Dear Ingrid,

The hyperfine satellites of your stressed oxide count the silicon sites that share the unpaired electron, provided that defects with several $^{29}$Si nuclei stay in the count. At an enrichment of 30 percent, leaving them out turns a four-site defect into a three-site one. Below are the wrong count, the signs that expose it, and the repair.

## Premises and conventions

The model defect has electron spin $1/2$ and $n$ equivalent silicon sites, with $n$ between 1 and 5. Each site holds $^{29}$Si, of nuclear spin $1/2$, with probability $p$, independently of the others. The remaining silicon has no nuclear spin, and no other nucleus splits the lines. All $^{29}$Si nuclei at the sites have the same isotropic hyperfine coupling $A$, an energy. To first order in $A$, the resonance condition at microwave frequency $\nu$ is

$$h\nu = g\mu_B B + A M,\qquad M=\sum_i m_i,\qquad m_i=\pm\tfrac12 ,$$

where the sum runs over the $^{29}$Si nuclei present. The nuclear spin projections do not change in the transition, so the nuclear Zeeman energy cancels. The lines therefore lie at

$$B_M=\frac{h\nu-AM}{g\mu_B}.$$

I call $M=0$ the central line, $M=\pm\tfrac12$ the inner satellites and $M=\pm1$ the outer satellites. "Intensity" means the integrated absorption area of one line. The lines are resolved and unsaturated, the nuclear spin states are equally populated, and each allowed transition contributes equal area per defect. Intensities are then proportional to probabilities, and I normalise their sum to 1.

As illustrative readings, take one inner satellite at 0.62 of the central line and one outer satellite at 0.18 of it.

## Wrong attempt: its answer, three sites, is false

> **Step 1.** A defect has no $^{29}$Si with probability $(1-p)^n$ and exactly one with probability $np(1-p)^{n-1}$.
>
> **Step 2.** Defects with two or more $^{29}$Si are dropped. The central line then has intensity $(1-p)^n$, and each inner satellite has half of the one-$^{29}$Si share, $\tfrac12 np(1-p)^{n-1}$.
>
> **Step 3.** The ratio of one inner satellite to the central line is
>
> $$r_{\text{wrong}}=\frac{np}{2(1-p)} .$$
>
> **Step 4.** Solving for the number of sites gives $n=2(1-p)\,r/p$. With $r=$ 0.62 and $p=$ 30 percent this is 2.89, and the nearest integer is $n=3$.
>
> **Wrong answer:** the defect has three equivalent silicon sites.

## The symptom

Add up the intensities that the attempt assigns. For $n=3$ they come to

$$(1-p)^3+3p(1-p)^2 ,$$

which is 0.784 at your enrichment. The sum over all defects must be 1. The missing part is

$$1-(1-p)^3-3p(1-p)^2=3p^2(1-p)+p^3 ,$$

or 0.216. These are the three-site defects with two or three $^{29}$Si nuclei.

The spectrum gives a second sign. A single spin-$1/2$ nucleus produces $M=\pm\tfrac12$ and nothing at $M=\pm1$. The attempt therefore predicts outer satellites of zero intensity, while the reading is 0.18 of the central line.

## The faulty line

The fault is Step 2. Step 1 is correct: $np(1-p)^{n-1}$ is the share of defects with exactly one $^{29}$Si. Step 2 then treats a class of defects as if it were a line in the spectrum. For $n\ge2$ the two differ, because several classes contribute to the same line:

- Two $^{29}$Si nuclei give $M=-1,0,1$ with weights $1:2:1$. Half of their intensity falls on the central line.
- Three nuclei give $M=-\tfrac32,-\tfrac12,\tfrac12,\tfrac32$ with weights $1:3:3:1$. Each inner satellite receives $3/8$ of their intensity.
- Four nuclei give $M=-2,\dots,2$ with weights $1:4:6:4:1$. The central line receives $6/16=3/8$.

The expression $np/[2(1-p)]$ thus compares the one-$^{29}$Si part of a satellite with the zero-$^{29}$Si part of the central line. For $n=1$ these parts are the whole lines, and the formula holds. For $n\ge2$ your integration window also collects the other parts.

## The mended derivation

Consider one site. It adds $0$ to $M$ with probability $1-p$, and $+\tfrac12$ or $-\tfrac12$ with probability $p/2$ each. Let the power $z^m$ mark the value $M=m/2$. One site is then described by $1-p+\tfrac p2(z+z^{-1})$. Independent contributions add in $M$, so their generating functions multiply:

$$G_n(z)=\left[1-p+\frac p2\left(z+\frac1z\right)\right]^n=\sum_{m=-n}^{n}W_m z^m .$$

The coefficient $W_m$ is the full intensity of the line at $M=m/2$. Setting $z=1$ gives $\sum_m W_m=1$, so no defect is lost. For $m\ge0$ the multinomial theorem gives

$$W_m=\sum_{j=0}^{\lfloor (n-m)/2\rfloor}\frac{n!}{j!\,(j+m)!\,(n-2j-m)!}\left(\frac p2\right)^{2j+m}(1-p)^{n-2j-m},$$

and $W_{-m}=W_m$. Here $j$ counts the nuclei with projection $-\tfrac12$ and $j+m$ those with $+\tfrac12$. The ratio that you measure is

$$r=\frac{W_1}{W_0}.$$

For four sites the sums are

$$W_0=(1-p)^4+3p^2(1-p)^2+\tfrac38p^4,$$

$$W_1=2p(1-p)^3+\tfrac32p^3(1-p),$$

$$W_2=\tfrac32p^2(1-p)^2+\tfrac14p^4 .$$

At 30 percent enrichment, the defects with $k$ nuclei of $^{29}$Si contribute to these lines as follows.

| $k$ | Share of defects | To central line | To each inner satellite | To each outer satellite |
|---|---|---|---|---|
| 0 | 0.240 | 0.240 | 0 | 0 |
| 1 | 0.412 | 0 | 0.206 | 0 |
| 2 | 0.265 | 0.132 | 0 | 0.0662 |
| 3 | 0.0756 | 0 | 0.0284 | 0 |
| 4 | 0.00810 | 0.00304 | 0 | 0.00202 |
| Sum | 1 | 0.375 | 0.234 | 0.0682 |

The rest of the $k=3$ and $k=4$ shares lies at $M=\pm\tfrac32$ and $M=\pm2$. Defects with two or more $^{29}$Si supply 36.0 percent of the central line and 12.1 percent of each inner satellite. The central line gains more in proportion, so the true ratio is smaller than the wrong one.

Now compare all five candidates with the readings.

| $n$ | Wrong inner ratio | Correct inner ratio $W_1/W_0$ | Correct outer ratio $W_2/W_0$ |
|---|---|---|---|
| 1 | 0.214 | 0.214 | 0 |
| 2 | 0.429 | 0.393 | 0.0421 |
| 3 | 0.643 | 0.527 | 0.108 |
| 4 | 0.857 | 0.624 | 0.182 |
| 5 | 1.07 | 0.692 | 0.253 |

The inner reading of 0.62 lies closest to the correct value for $n=4$. The outer reading of 0.18, which was not used to choose $n$, also lies closest to $n=4$. **The corrected answer is four equivalent silicon sites.**

The table also tells you how far the inner reading may drift. The nearest-value rule selects four sites for any inner ratio between the midpoints 0.575 and 0.658.

## The size of the error

Write $x=p/[2(1-p)]$. For four sites, dividing the wrong ratio $4x$ by the correct one gives

$$\frac{r_{\text{wrong}}}{r}=\frac{1+12x^2+6x^4}{1+3x^2}.$$

The numerator exceeds the denominator for every $x>0$, so the slip overestimates the ratio at every $p$ between 0 and 1. At 30 percent enrichment the wrong ratio is 0.857 and the correct one 0.624, an overestimate of 37.4 percent. Read backwards, the same error lowers the site count from four to three.

The dependence on enrichment follows from the first terms of the sums for general $n$:

$$\frac{W_0}{(1-p)^n}=1+n(n-1)x^2+O(x^4),$$

$$\frac{W_1}{(1-p)^n}=nx\left[1+\tfrac12(n-1)(n-2)x^2+O(x^4)\right].$$

Their quotient gives

$$\frac{r_{\text{wrong}}}{r}=1+\tfrac12(n-1)(n+2)x^2+O(x^4).$$

The relative error thus starts at second order in $x$, and its coefficient grows with the number of sites. For a four-site defect in a comparison oxide with 5 percent $^{29}$Si, the full quotient gives an overestimate of 0.62 percent. The same shortcut that shifts the ratio by less than one percent there changes the identification of the defect in your enriched film.

The plot below shows the inner ratio against enrichment, correct for four sites and wrong for four and three, with your reading of 0.62 at 30 percent. The two four-site curves merge at low enrichment and separate as $p$ grows. Close to your reading, the wrong three-site curve crosses the correct four-site one, which is why the false count looks convincing.

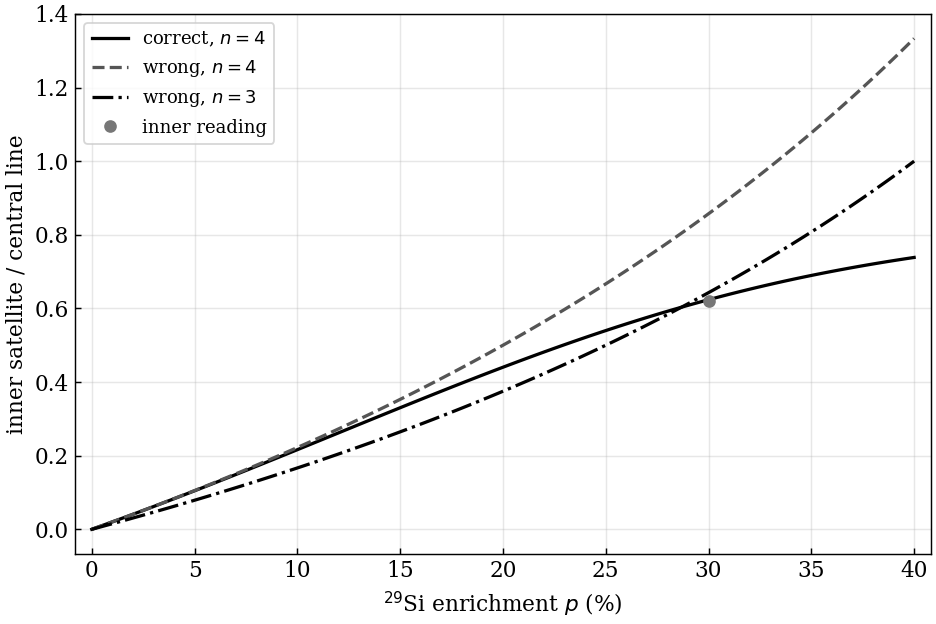

## What it does to the defect density

The slip also enters the density of paramagnetic defects created by stress. Suppose that the central line alone, calibrated in spins, grows by 2 × 10¹¹ cm$^{-2}$, another illustrative reading. The total density of new defects is this number divided by the central-line fraction $W_0$. With four sites it is

$$N=\frac{N_{\text{central}}}{W_0},$$

which gives 5.33 × 10¹¹ cm$^{-2}$.

Keeping $n=4$ but replacing $W_0$ by $(1-p)^4$ gives 8.33 × 10¹¹ cm$^{-2}$, too high by 56.4 percent. The wrong attempt as a whole uses $(1-p)^3$ and gives 5.83 × 10¹¹ cm$^{-2}$, too high by 9.46 percent. The smaller excess comes from a partial cancellation: the false site count raises the assumed central fraction, while the dropped terms lower it. A plausible density therefore does not confirm the site count. The outer satellites do test it, because their ratio to the central line differs between the candidates in the table.

For your fit, use $W_0$, $W_1$ and $W_2$ together, with $p$ fixed at the enrichment and one common $n$.

Yours,
Tomas